I compare two beams that deliver carbon at the same velocity: the atomic ion C⁺ and the molecular ion C₁₆H₁₀⁺. The question is how much more carbon per second the second beam can carry when the space charge in the extraction gap sets the limit.

Conventions. The monomer ion has mass m. The cluster ion has mass M and contains n carbon atoms. Both carry one positive elementary charge q. A statement that holds for either ion uses the mass μ, to be replaced by m or M. "Energy per carbon" means ½mv², the kinetic energy of one carbon atom moving with the ion's velocity v. J is electric current density, and Φ is the number of carbon atoms crossing unit area per unit time.

Model. The gap is planar, with an emitter at x = 0 and an extractor at x = d. Ions of one species leave the emitter at rest, move without collisions or break-up, and are non-relativistic. The flow is steady, there are no electrons in the gap, and the emitter can supply whatever current the gap accepts. The velocity at the extractor is the velocity at the wafer, so there is no later acceleration or deceleration.

PROBLEM 1. Which extraction voltage gives the cluster the same velocity as the monomer?

The monomer is extracted with voltage V_m. Find the voltage V_M for the cluster, and the energy that one carbon atom carries in it.

Solution. Energy conservation across the gap reads

qV = ½μv², so V = μv²/(2q).

At equal v and equal q the voltages stand in the ratio of the masses:

V_M/V_m = M/m.

The cluster's kinetic energy is qV_M = ½Mv². A carbon atom has the fraction m/M of the cluster's mass and moves with the same velocity, so its share is

(m/M) qV_M = ½mv² = qV_m.

The hydrogen atoms take the rest. Dividing qV_M by n would therefore overstate the energy per carbon, because it would credit the hydrogen's share to the carbon. I keep the ratio M/m for the voltage and reserve n for counting atoms.

PROBLEM 2. What is the largest current density the gap can carry?

The voltage V, the gap d and the ion mass μ are given. Find the space-charge limit and show that it is a maximum.

Solution. Let u(x) be the drop in potential from the emitter to the point x, so that u(0) = 0 and u(d) = V. An ion at x has speed √(2qu/μ). In steady flow J is the same at every x, and the charge density is J divided by this speed. Since u is minus the potential measured from the emitter, Poisson's equation becomes

u″ = K/√u, with K = (J/ε₀) √(μ/(2q)).

I multiply by u′ and integrate from the emitter, where the field is u′(0) = E₀:

u′² = E₀² + 4√u · K.

Ions that start at rest cannot enter a region with u < 0, so E₀ ≥ 0. The right-hand side is then positive for u > 0, u rises throughout the gap, and a second integration gives the condition that fixes J:

d = ∫₀^V du / √(E₀² + 4√u · K).

The integral falls when E₀ rises at fixed K, and it also falls when K rises at fixed E₀. With d and V held fixed, a larger K must therefore be paid for by a smaller E₀. The largest K belongs to E₀ = 0, and there the integral is elementary:

d = (1/(2√K)) ∫₀^V u^(−1/4) du = (2/3) V^(3/4)/√K.

Hence K = (4/9) V^(3/2)/d², and the definition of K gives the Child-Langmuir limit

J = (4/9) ε₀ √(2q/μ) V^(3/2)/d².

The potential drop at the limit is u = V(x/d)^(4/3).

As a check on the direction of the argument, I keep this K and switch on an emitter field E₀ = V/(2d). The integral then gives a length of 0.873 d, which is shorter than the gap. To fill the real gap with that emitter field, K has to come down, so the current is below the limit.

PROBLEM 3. How does the limit depend on mass when the velocity is fixed?

Express J through v instead of V, and explain the result by the charge stored in the gap and the time an ion spends there.

Solution. At fixed voltage the limit falls as μ^(−1/2). At fixed velocity the voltage itself is proportional to μ, and V^(3/2) brings in μ^(3/2). Inserting V = μv²/(2q) from Problem 1 gives

J = (4/9) ε₀ (μ/(2q)) v³/d² = 2ε₀μv³/(9qd²).

The two powers of mass combine to μ^(3/2) · μ^(−1/2) = μ. For the same gap and the same final velocity,

J_M/J_m = M/m.

The same result follows from a count of charge. At the limit the speed at x is v(x/d)^(2/3), so the transit time is

τ = ∫₀^d dx / [v(x/d)^(2/3)] = 3d/v.

It contains neither mass nor charge. Both ions spend the same time in the gap.

The charge per unit area held in the gap follows from Gauss's law. The field is zero at the emitter and u′(d) = (4/3) V/d at the extractor, so

σ = 4ε₀V/(3d).

This charge is proportional to the voltage. The current density is the stored charge divided by the transit time:

J = σ/τ = 4ε₀Vv/(9d²),

which is the formula above once V is replaced by μv²/(2q). The cluster's advantage in current thus comes entirely from the higher voltage it needs: the gap holds M/m times as much charge and empties it in the same time.

PROBLEM 4. What is the gain in carbon atoms?

Turn the current ratio into a ratio of carbon fluxes, and find how far it lies from n² for a cluster that also contains hydrogen.

Solution. Each charge that arrives brings one carbon atom in the monomer beam and n carbon atoms in the cluster beam:

Φ_m = J_m/q, Φ_M = nJ_M/q.

With the result of Problem 3 the gain is

G = Φ_M/Φ_m = nM/m.

The two factors have different origins. The factor n counts atoms per charge. The factor M/m is the increase in the current limit.

For a cluster with n carbon atoms and k hydrogen atoms of mass m_H, I take the ion masses as sums of atomic masses and leave out the mass of the missing electron. Then M = nm + km_H and

G = n² [1 + km_H/(nm)].

A bare carbon cluster has k = 0 and gives G = n². Hydrogen raises G above n², since it adds mass and so calls for more voltage at the same velocity. It adds no carbon.

PROBLEM 5. How much of the gain survives if something other than the gap is held fixed?

Derive the gain for arbitrary voltages and gaps. Apply it to (a) equal velocity and equal gap, (b) equal velocity and equal mean field V/d, and (c) equal voltage and equal gap. Find also the cluster gap at which the gain in case (a) is used up.

Solution. Let the monomer gap be d_m and the cluster gap d_M. The limit from Problem 2, taken for each ion and multiplied by the number of carbon atoms per charge, gives

Φ_M/Φ_m = n (V_M/V_m)^(3/2) (m/M)^(1/2) (d_m/d_M)².

(a) With V_M/V_m = M/m and d_M = d_m this returns nM/m.

(b) Equal mean field at equal velocity requires d_M/d_m = M/m. The last factor becomes (m/M)², and

Φ_M/Φ_m = nm/M.

This ratio is 1 for a bare carbon cluster and below 1 once hydrogen is present. Per unit area of the emitter, the whole gain has gone. If the width and height of the aperture are stretched by M/m along with the gap, the area grows by (M/m)², and the ratio of total carbon currents is again nM/m. In that case the gain is bought with area.

(c) With V_M = V_m and d_M = d_m,

Φ_M/Φ_m = n√(m/M).

Here the two ions leave the gap with different velocities, so this ratio does not compare them at equal energy per carbon.

For the break-even gap I keep the velocities equal and let d_M grow until the fluxes agree:

(nM/m)(d_m/d_M)² = 1, so d_M = d_m √(nM/m).

A cluster gap shorter than this leaves the cluster ahead in carbon flux per unit area.

PROBLEM 6. C₁₆H₁₀⁺ against C⁺ at 2 keV per carbon

Find the gain, the two current limits and the shortest time to implant a carbon dose of 10¹⁵ cm⁻² into a silicon wafer of diameter 300 mm. Both beams use an assumed gap of 10 mm and an assumed emitting area of 5 cm². In this model all extracted carbon reaches the wafer and is spread evenly over it.

Solution. I take the isotopes ¹²C and ¹H, with masses 12 amu and 1.00783 amu. The cluster has n = 16 and k = 10, so

M = 16m + 10m_H = 202.078 amu,
M/m = 16.84.

The common velocity is √(2 · 2 keV/m) = 179 km/s. By Problem 1 the monomer needs 2 kV and the cluster 33.7 kV.

The gain at equal gap is

G = nM/m = 16 × 16.84 = 269.4.

The pure square is n² = 256, and the hydrogen raises it by 5.2 percent.

The limits in the assumed gap are:

C⁺
  current density: 1.41 mA/cm²
  carbon flux: 8.81 × 10¹⁵ cm⁻² s⁻¹
  mean field: 0.200 kV/mm

C₁₆H₁₀⁺
  current density: 23.8 mA/cm²
  carbon flux: 2.37 × 10¹⁸ cm⁻² s⁻¹
  mean field: 3.37 kV/mm

These current densities and fluxes belong to the assumed gap. Their ratios do not, because d cancels when it is the same for both ions.

The carbon flux Φ at the space-charge limit is plotted against the extraction voltage V for both ions, with the gap held at 10 mm; the vertical lines mark V_m and V_M, the voltages that give 2 keV per carbon. At equal voltage the cluster curve lies above the monomer curve by the factor n√(m/M) = 3.90. The rest of the gain G comes from the climb along the cluster curve from V_m to V_M.

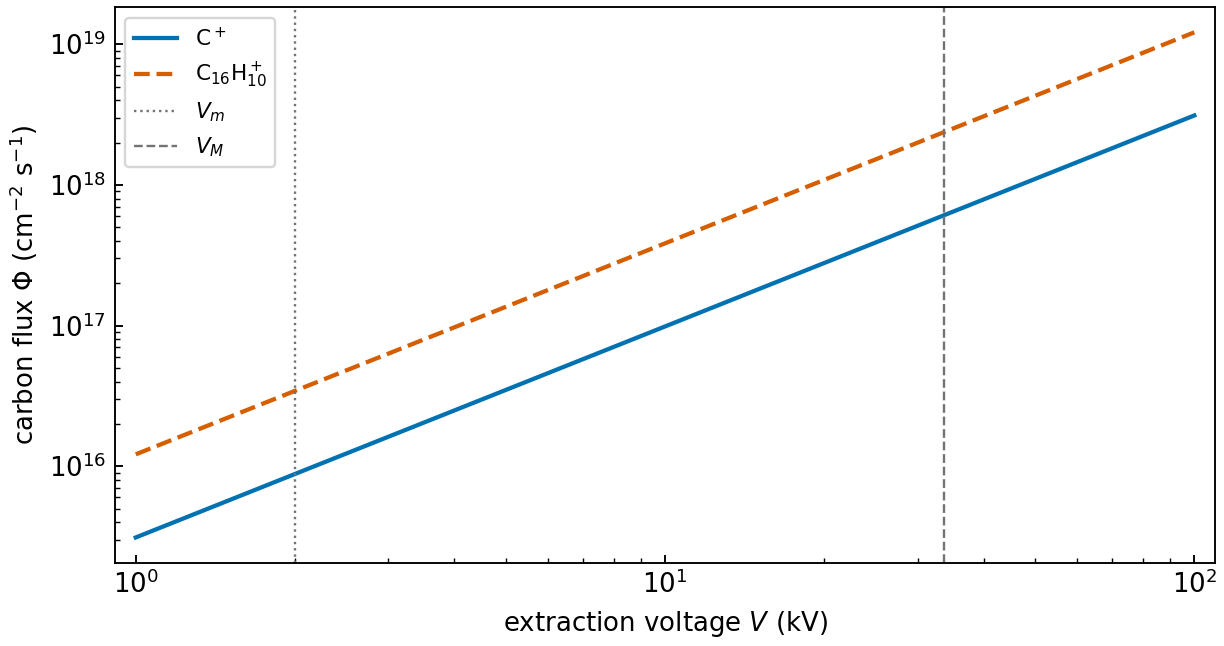

Implant time. The wafer has area A_w = 707 cm² and needs N = 7.07 × 10¹⁷ carbon atoms. With emitting area A_s the shortest time is t = N/(A_sΦ):

C⁺: 16.0 s
C₁₆H₁₀⁺: 0.0596 s

The emitting area cancels in the ratio of these times, which is G.

Dose control. A counter that integrates the beam charge must stop at Q = qN/n, if every ion is counted once and no other charge enters the counter. That is 113 mC for C⁺ and 7.08 mC for C₁₆H₁₀⁺. Reading the cluster charge with n = 1 would implant 16 times the intended dose.

Beam power. At the limit the power is JVA_s, which is 14.1 W for C⁺ and 4000 W for C₁₆H₁₀⁺. Current and voltage each contribute a factor M/m, so the power rises by (M/m)². The energy brought to the wafer per implanted carbon rises far less, from 2 keV to (M/(nm)) · 2 keV = 2.105 keV, and the difference is the hydrogen's kinetic energy.

Use of the gain below the limit. Suppose I ask the cluster beam for no more carbon than C⁺ delivers at its own limit. The cluster current density is then J_m/n = 0.0882 mA/cm², which is the fraction 1/G = 0.371 percent of the cluster's limit. The reserve can be spent on a longer gap. By Problem 5 the fluxes become equal at d_M = 16.4 d_m, or 164 mm in this model, where the cluster's mean field is 0.205 kV/mm.

The three comparisons of Problem 5, as cluster-to-monomer ratios of carbon flux per unit area, are:

(a) equal velocity, equal gap: 269
(b) equal velocity, equal mean field: 0.950
(c) equal voltage, equal gap: 3.90

For singly charged ions in the planar space-charge-limited gap, C₁₆H₁₀⁺ can therefore carry nM/m = 269 times the carbon flux of C⁺ at 2 keV per carbon, provided the gap is the same and takes M/m = 16.8 times the voltage.